Two-tone intermodulation of a weak-inversion MOSFET, reduced to six phases per tone

Device and drive

I take one MOSFET in weak inversion with fixed source, bulk and drain voltages. The gate voltage is its bias value plus v, and I assume that the drain current follows v without delay as

i = J exp(v/U), U = n VT, VT = kT/q.

J is the current at v = 0 and n is a constant slope factor. The law is assumed to hold over the whole swing of v. An ideal voltage source supplies two equal tones,

v = A cos θ₁ + A cos θ₂, θ₁ = ω₁t, θ₂ = ω₂t,

where A is the peak amplitude of each tone. I take ω₁/ω₂ irrational, so that no two different products mω₁ + nω₂ share a frequency, apart from the pair of opposite signs that forms one cosine. (In frequency labels m and n are integers; in U, n is the slope factor.) With a = A/U the current factorises:

i/J = exp(a cos θ₁) exp(a cos θ₂).

One average for both versions of the model

Let ⟨ ⟩ be an average over one phase, taken either over the full circle or over N equally spaced points that include θ = 0. Both sets are unchanged by θ → −θ, so averages of exp(a cos θ) sin kθ vanish. I define

c_k = ⟨exp(a cos θ) cos kθ⟩.

Expanding cos(mθ₁ + nθ₂) into products of cosines and sines, I find that its average with i/J is c_m c_n. Here c₋ₖ = cₖ. The peak amplitudes are twice these averages:

fundamental at ω₁: 2J c₁c₀
third-order product at 2ω₁ − ω₂: 2J c₂c₁

On a finite ring the factor 2 requires (m, n) and (−m, −n) to be different labels modulo N, which holds for both products when N = 6. For a > 0 the common factor c₁ is positive in both versions used below, and it cancels:

third-order product / fundamental = c₂/c₀.

By symmetry the product at 2ω₂ − ω₁ has the same ratio to the fundamental at ω₂.

For the full circle, c_k is the integral representation of the modified Bessel function I_k(a). The general statement is therefore

R(a) = I₂(a)/I₀(a).

How few phases are enough?

I want each tone to reach both +A and −A, so N must be even.

N = 2: cos 2θ = 1 at both points, so the second harmonic merges with the mean.

N = 4: sin 2θ = 0 at every point, so 2θ₁ − θ₂ and 2θ₁ + θ₂ give the same cosine. Then c₂/c₀ = tanh²(a/2), which starts as a²/4. The merged sum product has doubled the leading term.

N = 6: a label that coincides with (2, −1) must differ from it by multiples of 6 in m or n. No other label with |m| + |n| ≤ 3 does so. The same holds for (1, 0). Thus six is the smallest even number that keeps the required products separate through third order.

Closed solution with six phases

The points are θ = 0, π/3, 2π/3, π, 4π/3, 5π/3. Their cosines are 1, 1/2, −1/2, −1, −1/2, 1/2, and the values of cos 2θ are 1, −1/2, −1/2, 1, −1/2, −1/2. Adding the six terms gives

c₀ = [cosh a + 2 cosh(a/2)]/3
c₁ = [sinh a + sinh(a/2)]/3
c₂ = [cosh a − cosh(a/2)]/3

and hence the ratio in elementary functions,

G(a) = [cosh a − cosh(a/2)] / [cosh a + 2 cosh(a/2)].

For small a, the numerator is 3a²/8 and the denominator is 3, to leading order. So G → a²/8. The Bessel series I₂ → a²/8 and I₀ → 1 give the same limit for R.

The input intercept A_IP3 is defined by extending the two leading small-signal laws until they meet. The fundamental grows as a and the third-order product as a³/8, in the same current units. They meet at a² = 8:

A_IP3 = 2√2 U = 2√2 n VT.

The six-phase model gives this intercept exactly. At finite a its ratio is G, and its relation to R can also be written exactly.

What the finite ring does to the Bessel functions

I insert exp(a cos θ) = Σₖ Iₖ(a) exp(ikθ), summed over all integers k, into the six-point average. Harmonics that differ by 6 cannot be distinguished, so

c₀ = I₀ + 2I₆ + 2I₁₂ + …
c₂ = I₂ + I₄ + I₈ + I₁₀ + …

The first difference between the two ratios comes from I₄:

G − R = (a/2)⁴/4! + terms of higher order in a.

For N points, the added orders are k + Nm with m ≠ 0. The positive series Σₖ Iₖ(a) converges to exp(a), so these additions vanish as N → ∞ at fixed a. The ring ratio then becomes I₂/I₀ at every finite amplitude.

Numbers

I set T = 300 K, J = 100 nA and an assumed slope factor n = 1.4. The results belong to this model transistor. They are

VT = 25.9 mV
U = 36.2 mV
A_IP3 = 102 mV peak per tone

For A = 20 mV, a = 0.553. The peak current amplitudes are:

Six phases: fundamental 61.86 nA, third-order product 2.261 nA.
Full circle: fundamental 61.86 nA, third-order product 2.247 nA.

The full-circle ratio corresponds to -28.80 dB relative to each fundamental, and the six-phase ratio to -28.74 dB.

Comparison at three drive levels:

A = 5 mV: G = 0.0023790, R = 0.0023781, a²/8 = 0.0023856
A = 20 mV: G = 0.036553, R = 0.036325, a²/8 = 0.038170
A = 60 mV: G = 0.24887, R = 0.23659, a²/8 = 0.34353

G exceeds R by 0.040 %, 0.63 % and 5.2 % in these three rows.

The intercept is not a crossing of the actual amplitudes

In the six-phase model,

1 − G = 3 cosh(a/2) / [cosh a + 2 cosh(a/2)] > 0.

On the full circle, the recurrence I₀ − I₂ = 2I₁/a gives

1 − R = 2I₁(a) / [a I₀(a)] > 0 for a > 0.

So the third-order product stays below the fundamental at every finite drive in both versions. At A = A_IP3 the extended small-signal laws have ratio 1, while the actual ratios are G = 0.491 and R = 0.437. The value 2√2 n VT therefore marks where the extended small-signal laws meet, and I₂/I₀ gives the full-circle ratio of the third-order product to the fundamental at the chosen amplitude.

The small-signal ratio a²/8 reaches 1 at A_IP3, while G and R fall away from it and remain below 1, with G rising slightly above R at large drive. The three ratios are plotted against the peak amplitude A of each tone, with T = 300 K and n = 1.4 held fixed.

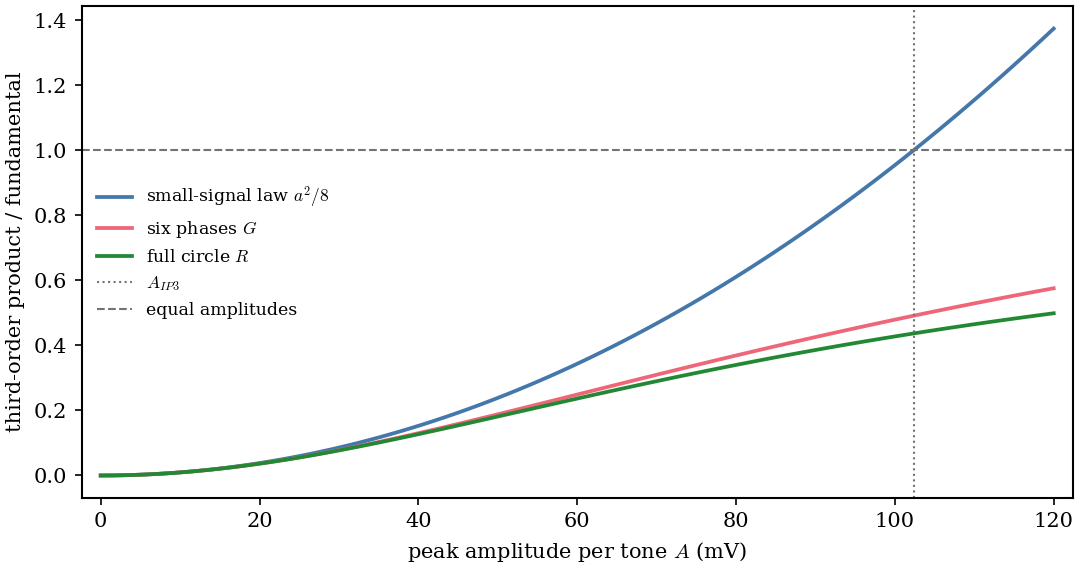

